**The slope of a univariant line with C+1 phases**

The slope dp/dT of a line on which C+1 phases coexist follows from the entropies, volumes and compositions of those phases. This guide derives it in steps. At each "Predict", cover what follows and write down your own answer first.

**1. Premises and conventions**

A closed system has C independent components, labelled i = 1, …, C. It contains C+1 phases, labelled a = 1, …, C+1, each present in a positive amount. Temperature T and pressure p are the same in all phases. Surface energies, external fields and non-hydrostatic stress are left out of the Gibbs energy.

For phase a, per mole of components:

- g_a is the Gibbs energy, s_a the entropy and v_a the volume.
- x_ai is the mole fraction of component i, so Σ_i x_ai = 1.

The composition matrix X has C+1 rows, one per phase, and C columns, one per component. Its entries are x_ai. We assume three things:

- X has rank C.
- Each g_a is a smooth function of T, p and whatever composition variables the phase has. A phase may have a fixed composition, in which case it has none.
- The equilibrium states form a smooth curve, along which T, p, the compositions and the chemical potentials are differentiable.

Where a composition can vary, small changes of either sign are possible.

**2. Equilibrium gives one equation per phase**

Let n_a be the amount of phase a, in moles of components. At fixed T and p, equilibrium minimises

G = Σ_a n_a g_a

under the C conservation conditions

Σ_a n_a x_ai = N_i.

The derivatives of these conditions with respect to the amounts n_a form the matrix X. Since X has rank C, the conditions are independent and Lagrange multipliers exist. Call them μ_i; they are the chemical potentials of the components, common to all phases.

*Predict: what does stationarity with respect to n_a say?*

The derivative of G − Σ_i μ_i (Σ_a n_a x_ai − N_i) with respect to n_a must vanish. Hence

g_a = Σ_i x_ai μ_i.  (1)

Now vary the composition of one phase, at fixed T, p and amounts. Stationarity gives n_a(δg_a − Σ_i μ_i δx_ai) = 0. Because n_a is positive,

δg_a = Σ_i μ_i δx_ai.  (2)

For a phase of fixed composition, both sides of (2) are zero. Equation (1) holds for it all the same.

**3. Move a small distance along the line**

On the line, T, p, the μ_i and possibly the compositions change together.

*Predict: will the changes dx_ai appear in the equation for the slope?*

Write dg_a in two ways. First, g_a is a function of T, p and composition. With ∂g_a/∂T = −s_a and ∂g_a/∂p = v_a, and with (2) for the composition part,

dg_a = −s_a dT + v_a dp + Σ_i μ_i dx_ai.

Second, differentiate (1), which holds all along the line:

dg_a = Σ_i x_ai dμ_i + Σ_i μ_i dx_ai.

Equate the two. The terms in dx_ai cancel, which leaves the Gibbs–Duhem equation of phase a:

v_a dp − s_a dT = Σ_i x_ai dμ_i.  (3)

So the changes of composition drop out. The compositions themselves remain, as coefficients.

**4. Count before solving**

*Predict: how many unknown differentials are there, and how many equations?*

The unknowns are dT, dp and C differentials dμ_i, which makes C+2. Equation (3) supplies C+1 equations. If they are independent, one free differential remains, in agreement with the phase rule:

F = C + 2 − (C+1) = 1.

Section 6 states when they are independent. To find the slope we must eliminate all the dμ_i.

**5. Warm up with one and two components**

For C = 1 there are two phases, and x_11 = x_21 = 1. Subtract equation (3) of phase 1 from that of phase 2:

(v_2 − v_1) dp = (s_2 − s_1) dT.

If v_2 ≠ v_1, this is the Clausius–Clapeyron equation.

For C = 2 there are three phases, and two potentials must go. Multiply the three equations by numbers c_1, c_2, c_3 and add them.

*Predict: which conditions on the c_a remove dμ_1 and dμ_2?*

The coefficient of each dμ_i must vanish:

c_1 x_11 + c_2 x_21 + c_3 x_31 = 0,
c_1 x_12 + c_2 x_22 + c_3 x_32 = 0.

The vector (c_1, c_2, c_3) is orthogonal to both columns of X. The cross product of the columns has this property:

c_1 = x_21 x_32 − x_22 x_31,
c_2 = −(x_11 x_32 − x_12 x_31),
c_3 = x_11 x_22 − x_12 x_21.

These are 2×2 determinants of X with one row deleted, taken with alternating signs. That pattern extends to any C.

**6. The general elimination**

Define

c_a = (−1)^(a+1) det X^(a),  (4)

where X^(a) is the C×C matrix left when row a is deleted from X.

Put any column y, with entries y_1, …, y_(C+1), in front of X. This gives a square matrix [y, X]. Expansion of its determinant along the first column reads

det[y, X] = Σ_a c_a y_a.  (5)

Thus the c_a are the cofactors of the added column.

*Predict: what happens in (5) if y is a copy of column i of X?*

The matrix then has two equal columns, so its determinant is zero:

Σ_a c_a x_ai = 0 for every i.  (6)

Equation (6) is the mass balance of a reaction among the phases. Phases with positive c_a stand on the product side, phases with negative c_a on the reactant side, and a phase with c_a = 0 takes no part.

This reaction is unique up to a common factor. Solutions of (6) form the left null space of X, whose dimension is (C+1) − C = 1. The vector with entries c_a lies in this space. It is not zero, because a matrix of rank C has at least one C×C determinant that differs from zero.

Now multiply (3) by c_a and sum over the phases. By (6) the right-hand side vanishes. With

ΔS = Σ_a c_a s_a and ΔV = Σ_a c_a v_a,

the result is

ΔV dp = ΔS dT.  (7)

*Predict: has any information been lost by the elimination?*

No. Suppose dT and dp satisfy (7). Then the column with entries v_a dp − s_a dT is orthogonal to the left null space of X, and therefore lies in the column space of X. So differentials dμ_i exist that satisfy (3). They are unique because the C columns of X are independent. If ΔS and ΔV are not both zero, (7) fixes one direction in the p–T plane, and the count F = 1 is confirmed.

**7. The slope**

Let S be the column of the s_a and V the column of the v_a. For ΔV ≠ 0, equations (5) and (7) give

**dp/dT = det[S, X]/det[V, X] = ΔS/ΔV.**  (8)

This is the generalised Clausius–Clapeyron equation.

*Predict: what does the line do where ΔV = 0 but ΔS ≠ 0?*

Equation (7) then requires dT = 0. In a diagram with T horizontal and p vertical, the tangent is vertical. If both ΔS and ΔV vanish, (7) gives no direction.

**8. Two freedoms of bookkeeping**

*Predict: does the slope change if a phase is described per formula unit instead of per mole of components?*

Let one formula unit of phase a contain m_a units of the components. The change multiplies the whole row a, in both [S, X] and [V, X], by m_a. Both determinants gain the same factor, and the ratio in (8) is unchanged. The rows may therefore be written per formula unit, as long as entropy, volume and composition in a row refer to the same amount.

A new choice of components replaces X by XB, where B is an invertible C×C matrix. Then det[S, XB] = det[S, X] det B, and the same factor appears in det[V, XB]. Again the slope is unchanged.

**9. The binary case and the convex hull**

For C = 2, write x_a for the mole fraction of the second component. Row a of X is then (1 − x_a, x_a), and (4) becomes

c_1 = x_3 − x_2, c_2 = x_1 − x_3, c_3 = x_2 − x_1.  (9)

*Predict: for x_1 < x_2 < x_3, which phase stands alone on its side of the reaction?*

The signs of (9) are +, −, +. The phase of intermediate composition reacts to the other two.

Take phases of fixed composition, for which g_a depends on T and p alone. The chord from (x_1, g_1) to (x_3, g_3) has, at x_2, the height

[(x_3 − x_2) g_1 + (x_2 − x_1) g_3]/(x_3 − x_1).

Let h be g_2 minus this height. Comparison with (9) shows

h = −(Σ_a c_a g_a)/(x_3 − x_1).

If h < 0, point 2 lies below the chord and is a corner of the lower convex hull of the three points. If h > 0, the chord is the hull, and phase 2 lowers the Gibbs energy by splitting into phases 1 and 3. On the univariant line h = 0: the three points are collinear.

For any C and phases of fixed composition, the side on which a set of phases is favoured follows from D = Σ_a c_a g_a. Equations (1) and (6) give D = 0 on the line. Away from it,

dD = −ΔS dT + ΔV dp.  (10)

Where D < 0, the reaction towards the phases with positive c_a lowers the Gibbs energy.

**10. A check in which a composition moves**

Equation (8) claims that composition changes along the line do not matter. Test this on a model eutectic: pure solid A, pure solid B and an ideal liquid with mole fractions x_A and x_B.

For i = A, B let σ_i and ν_i be the entropy and volume of melting of the pure substance, both taken as constant. Let T_i be its melting temperature at a reference pressure, and measure p from that pressure. The Gibbs energy of pure liquid minus that of pure solid is

Δ_i = σ_i (T_i − T) + ν_i p.

Equality of the chemical potential of i in solid and liquid reads Δ_i + RT ln x_i = 0, or x_i = exp(−Δ_i/RT). The fractions add to one, so the eutectic line is

f(T, p) = exp(−Δ_A/RT) + exp(−Δ_B/RT) = 1.

*Predict: what are the cofactors for the rows (1, 0), (0, 1), (x_A, x_B)?*

They are −x_A, −x_B and 1, which describes melting of the solids to the liquid. The ideal liquid has the mixing entropy −R Σ_i x_i ln x_i and no mixing volume. Hence (8) predicts

dp/dT = Σ_i x_i (σ_i − R ln x_i)/Σ_i x_i ν_i.

Now differentiate f directly, without using (8). With Δ_i/T = −R ln x_i,

∂f/∂T = Σ_i x_i (σ_i − R ln x_i)/(RT),
∂f/∂p = −Σ_i x_i ν_i/(RT).

Along f = 1 the slope is dp/dT = −(∂f/∂T)/(∂f/∂p). This is the predicted expression, although x_A and x_B vary along the line.

**11. Numerical illustration: hafnium silicate from its oxides**

Consider the three phases HfO₂, quartz SiO₂ and HfSiO₄. The components are HfO₂ and SiO₂, so C = 2 and three phases make a univariant line. All three phases are given fixed compositions.

*Predict: write the composition rows per formula unit, and find the cofactors.*

In the order HfO₂, SiO₂, HfSiO₄ the rows are (1, 0), (0, 1), (1, 1). Equation (4) gives

c = (−1, −1, 1).

The phase reaction is HfO₂ + SiO₂ = HfSiO₄, and

ΔS = S(HfSiO₄) − S(HfO₂) − S(SiO₂),
ΔV = V(HfSiO₄) − V(HfO₂) − V(SiO₂),

with capital letters for molar values per formula unit.

The model assumes that the line has a point at 298 K, and that quartz has there the compiled lattice constants for this temperature, a = 4.9137 Å and c = 5.4047 Å (listed by Sutter, 2016). The hexagonal cell has the volume (√3/2)a²c. With an assumed 3 formula units per cell,

V(SiO₂) = N_A √3 a²c/(2 × 3) = 22.7 cm³/mol.

The other data at this point are assumed parameters of the model:

| Phase | V in cm³/mol | S in J/(mol K) |
|---|---|---|
| HfO₂ | 21 | 60 |
| SiO₂ | from the cell above | 40 |
| HfSiO₄ | 39 | 92 |

*Predict: what is the sign of the slope?*

The differences are

ΔS = −8.00 J/(mol K),
ΔV = −4.69 cm³/mol.

Both are negative, so their ratio is positive:

dp/dT = ΔS/ΔV = 1.71 MPa/K.

The slope rises ever faster as V(HfSiO₄) grows towards V(HfO₂) + V(SiO₂), where ΔV vanishes. The figure shows dp/dT from (8) against V(HfSiO₄) for three assumed values of S(HfSiO₄), with the volumes and entropies of the two oxides held at the values above. The vertical line marks the model's volume of 39 cm³/mol; at any given volume, a lower entropy of the silicate makes the slope steeper.

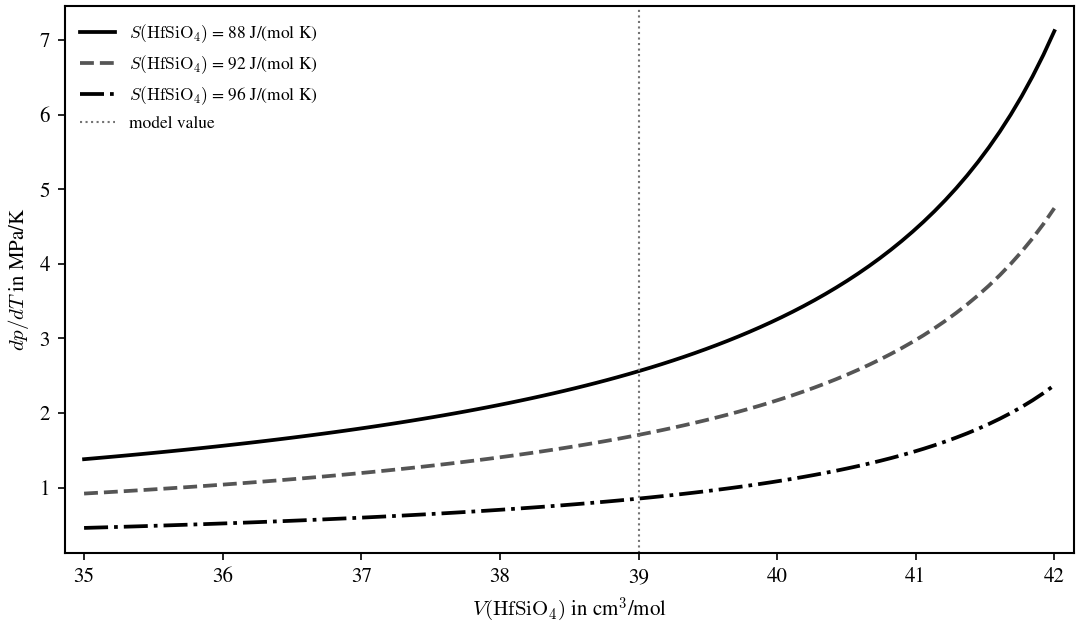

*Predict: which side of the line favours the silicate?*

HfSiO₄ has the positive cofactor, so it is favoured over the two oxides where D < 0. By (10), a small rise of pressure at constant temperature changes D by ΔV dp, which is negative. In this model the silicate is favoured on the high-pressure side of the line. A small rise of temperature at constant pressure changes D by −ΔS dT, which is positive, and favours HfO₂ + SiO₂.